# Capillary migration of a flattened void in a tilted bond line

## Conventions and premises

An incompressible Newtonian liquid of viscosity $\mu$, density $\rho$ and surface tension $\gamma$ fills the gap between two rigid walls held at rest. The lower wall is $z=0$ and the upper wall is

$$z=h(x)=h_0+\alpha x,\qquad 0<\alpha\ll 1,$$

so $x$ increases toward the thick side. A gas void spans the gap. Seen from above it is a circle of radius $R$ centred at $x=X$, where the gap is $h_c=h(X)$. Polar coordinates $(r,\varphi)$ are centred on the void, with $\varphi=0$ pointing to the thick side. The contact angle $\theta$ is measured through the liquid and is the same on both walls.

1. The void is flat, $h_c\ll R|\cos\theta|$. Its meniscus is treated as a straight strip between locally parallel walls, and the volume and surface energy of the curved rim are dropped.
2. The gap varies little across the void, $\varepsilon=\alpha R/h_c\ll1$. Pressures are kept to first order in $\varepsilon$.
3. The flow obeys the lubrication equations, without inertia and without slip at the walls.
4. The layer is treated as unbounded. Far from the void the liquid is at rest at pressure $p_\infty$.
5. The gas has a uniform pressure $p_g$, a fixed volume $V$, and no viscosity or weight.
6. The contact lines move at the fixed angle $\theta$, with no hysteresis, no dissipation in the meniscus and no film left on the walls.
7. Gravity is omitted.

Problem 6 adds gravity and hysteresis, one at a time.

## Problem 1. Pressure at the meniscus

*Find the liquid pressure at a point of the rim where the gap is $h$.*

**Solution.** Balance the forces on a unit length of meniscus, parallel to the walls and normal to the rim. Let $p$ be the liquid pressure averaged over the gap. The pressure difference pushes the meniscus toward the liquid with the force $(p_g-p)h$. At each of the two contact lines, surface tension pulls along the interface with a component $\gamma\cos\theta$ toward the gas. Hence

$$p=p_g-\frac{2\gamma\cos\theta}{h}.\tag{1}$$

For $\theta<90^\circ$ the liquid pressure at the rim is higher where the gap is wider.

## Problem 2. Flow in the gap

*Find the gap-averaged velocity $\mathbf u$, the equation for the pressure, and the viscous dissipation per unit wall area.*

**Solution.** In the lubrication equations $p$ is independent of $z$, and the in-plane velocity $\mathbf v$ obeys $\mu\,\partial_z^2\mathbf v=\nabla p$, where $\nabla$ acts in the plane. With $\mathbf v=0$ at both walls,

$$\mathbf v=-\frac{z(h-z)}{2\mu}\nabla p,\qquad \mathbf u=\frac1h\int_0^h\mathbf v\,dz=-\frac{h^2}{12\mu}\nabla p.\tag{2}$$

The walls are at rest, so conservation of liquid volume requires $\nabla\cdot(h\mathbf u)=0$, that is $\nabla\cdot(h^3\nabla p)=0$. In the wedge this reads

$$\nabla^2p+\frac{3\alpha}{h}\,\frac{\partial p}{\partial x}=0.\tag{3}$$

The dissipation per unit area is

$$\int_0^h\mu\,|\partial_z\mathbf v|^2\,dz=\frac{h^3}{12\mu}|\nabla p|^2=\frac{12\mu}{h}|\mathbf u|^2.\tag{4}$$

## Problem 3. Pressure around the void

*Find $p(r,\varphi)$ outside the void to first order in $\varepsilon$.*

**Solution.** On the rim the gap is $h_c(1+\varepsilon\cos\varphi)$. Expanding (1) gives

$$p(R,\varphi)=p_g-\frac{2\gamma\cos\theta}{h_c}+GR\cos\varphi,\qquad G=\frac{2\gamma\alpha\cos\theta}{h_c^2}.\tag{5}$$

A mean rim pressure different from $p_\infty$ would drive a net radial flux and change the volume of the void. Since $V$ is fixed,

$$p_g=p_\infty+\frac{2\gamma\cos\theta}{h_c}.$$

The disturbance $p-p_\infty$ is therefore of first order in $\varepsilon$. With lengths measured in units of $R$, the second term of (3) carries a further factor $\varepsilon$ and drops out, leaving $\nabla^2p=0$. The harmonic function that matches (5) and tends to $p_\infty$ far away is the dipole

$$p=p_\infty+\frac{GR^2\cos\varphi}{r}.\tag{6}$$

## Problem 4. Migration speed

*Show that the void translates as a circle, and find its velocity.*

**Solution.** Insert (6) in (2), with $h=h_c$ at this order:

$$u_r=\frac{h_c^2G}{12\mu}\,\frac{R^2}{r^2}\cos\varphi,\qquad u_\varphi=\frac{h_c^2G}{12\mu}\,\frac{R^2}{r^2}\sin\varphi.\tag{7}$$

No film is left on the walls, so each element of the rim moves outward at the speed $u_r(R,\varphi)$. A circle that translates along $x$ at velocity $U$ has the normal velocity $U\cos\varphi$. This is the angular dependence of (7), so the void stays circular at this order and $U=h_c^2G/(12\mu)$. With $G$ from (5),

$$\boxed{U=\frac{\gamma\,\alpha\cos\theta}{6\mu}}\tag{8}$$

under premises 1 to 7.

The radius is absent because the pressure amplitude $GR$ on the rim decays over a length proportional to $R$. The gap is absent because $G\propto h_c^{-2}$, while the mobility in (2) is proportional to $h_c^2$. The void moves toward the thick side for $\theta<90^\circ$ and toward the thin side for $\theta>90^\circ$.

## Problem 5. Energy balance and trajectory

*Recover (8) from the surface energy and the dissipation. Then find $X(t)$ and $R(t)$ for a void that starts at $X=0$ with radius $R_0$.*

**Solution.** The linear part of $h$ integrates to zero over the circle, so $V=\pi R^2h_c$. By Young's equation, drying a unit area of wall costs the energy $\gamma\cos\theta$. The void dries the area $\pi R^2$ on each wall, so

$$E=2\pi R^2\gamma\cos\theta=\frac{2\gamma V\cos\theta}{h_c}.$$

At fixed $V$, with $dh_c/dX=\alpha$, the driving force is

$$F=-\frac{dE}{dX}=\frac{2\pi\gamma\alpha R^2\cos\theta}{h_c}.\tag{9}$$

A circle moving at any velocity $W$ sets up the dipole flow (7) with $|\mathbf u|=|W|R^2/r^2$. By (4) the total dissipation is

$$\Phi=\frac{12\mu}{h_c}\int_R^\infty\frac{W^2R^4}{r^4}\,2\pi r\,dr=\frac{12\pi\mu R^2W^2}{h_c}.\tag{10}$$

Force and drag share the factor $R^2/h_c$. The balance $FW=\Phi$ gives $W=\gamma\alpha\cos\theta/(6\mu)$, in agreement with (8).

This velocity is the same at every position. Together with the fixed volume, it gives

$$X=Ut,\qquad h_c=h_0+\alpha Ut,\qquad R=R_0\sqrt{\frac{h_0}{h_c}}.\tag{11}$$

## Problem 6. Gravity and hysteresis

*Take $\theta<90^\circ$. (a) Find the change in speed when gravity $g$ acts along $-z$. (b) Without gravity, let the receding and advancing angles obey $\cos\theta_r=\cos\theta+\Delta/2$ and $\cos\theta_a=\cos\theta-\Delta/2$. Assuming that the void stays circular, find the value of $\Delta$ that stops it.*

**Solution.** (a) The quantity $P=p+\rho gz$ is now independent of $z$ and replaces $p$ in (2). The gap-averaged pressure is $P-\rho gh/2$, so (1) becomes

$$P=p_g-\frac{2\gamma\cos\theta}{h}+\frac{\rho gh}{2}.$$

Expansion on the rim replaces $G$ by $G+\rho g\alpha/2$. The steps of Problems 3 and 4 then give the speed

$$U_g=U(1+B),\qquad B=\frac{\rho gh_c^2}{4\gamma\cos\theta}.\tag{12}$$

(b) The liquid recedes along the front half of the rim and advances along the back half. On both halves, a unit length of contact line dissipates the power $\tfrac12\gamma\Delta\,W|\cos\varphi|$ for $W>0$. Since $\int_0^{2\pi}|\cos\varphi|\,d\varphi=4$, the two walls together dissipate $4\gamma\Delta RW$. The balance $FW=\Phi+4\gamma\Delta RW$ yields

$$W=U\left(1-\frac{\Delta}{\Delta_c}\right),\qquad \Delta_c=\frac{\pi}{2}\,\varepsilon\cos\theta.\tag{13}$$

This holds for $\Delta<\Delta_c$. For $\Delta\ge\Delta_c$ the balance has no positive solution, and the void stays at rest. Equation (8) is recovered for $B\ll1$ and $\Delta\ll\Delta_c$.

## Problem 7. A Sn–Pb layer under a ceramic substrate

*A square metallised ceramic substrate of side $L$ = 40 mm is held above a horizontal base plate, on a layer of molten Sn–Pb solder. The gap grows linearly from 40 µm at one edge to 60 µm at the opposite edge. A void of radius $R_0$ = 1 mm starts at the centre. Take $g$ = 9.81 m/s².*

*Describe the melt by a model liquid with the assumed parameters $\gamma$ = 0.5 N/m, $\mu$ = 0.002 Pa s and $\rho$ = 8000 kg/m³, and an assumed contact angle of 30° on both walls. The results belong to this model.*

*(a) Find the velocity of the void. (b) Find the time it needs to travel $s$ = 10 mm, and its radius there. (c) Evaluate the small parameters at both ends of the path. (d) Find the hysteresis that prevents it from completing the path.*

**Solution.** (a) The wedge angle is the difference of the edge gaps divided by $L$, so $\alpha$ = 5.0 × 10⁻⁴ rad. The gap at the centre is $h_0$ = 50 µm. The gas pressure exceeds $p_\infty$ by 17.3 kPa, and the rim pressure varies about its mean with the amplitude $GR_0$ = 173 Pa. Equation (8) gives

$U$ = **18.0 mm/s, toward the thick edge.**

(b) The travel time is $s/U$ = **0.554 s**, the same for every radius that satisfies the premises. By (11) the gap at the void has then grown to 55 µm, and the radius has shrunk to 0.953 mm.

(c) Let $d=L/2-X$ be the distance from the centre of the void to the nearest edge. Inertia is measured by the ratio of $\rho U^2/R$ to the viscous pressure gradient $12\mu U/h_c^2$.

| Premise | Parameter | At $X=0$ | At $X=s$ |
|---|---|---|---|
| Flat void | $h_c/(R\cos\theta)$ | 0.058 | 0.067 |
| Small gap variation | $\varepsilon$ | 0.010 | 0.0087 |
| No inertia | $\rho Uh_c^2/(12\mu R)$ | 0.015 | 0.019 |
| Distant edge | $R/d$ | 0.050 | 0.095 |
| No gravity | $B$ | 1.1 × 10⁻⁴ | 1.4 × 10⁻⁴ |

Every entry is below 1/10. By (12), gravity raises the speed by less than one part in a thousand.

(d) By (11), $\varepsilon\propto h_c^{-3/2}$, so the threshold (13) falls along the path, from $\Delta_c$ = 0.0136 at the start to 0.0118 at $X=s$. The latter value corresponds to a difference $\theta_a-\theta_r$ of 1.4°. With a larger hysteresis the circular void of the model does not reach $X=s$. With a smaller one it arrives, in a time that tends to 0.554 s as the hysteresis tends to zero.

Inserting the falling threshold in (13) gives the speed $W$ along the path, plotted for the void with $R_0$ = 1 mm and four values of $\Delta$, where $\Delta_0$ = 0.0136 and $\Delta_s$ = 0.0118 are the thresholds at $X=0$ and $X=s$. Without hysteresis the speed stays at $U$ = 18.0 mm/s, whereas with hysteresis the void starts more slowly and loses speed as the gap widens. For $\Delta=\Delta_s$ the speed vanishes just at $X=s$, and for $\Delta$ midway between the two thresholds it vanishes already at $X$ = 4.7 mm.

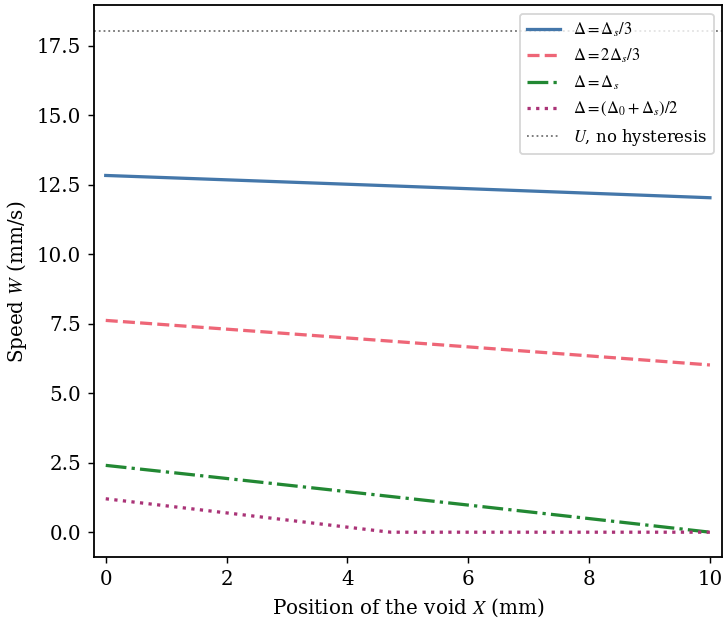

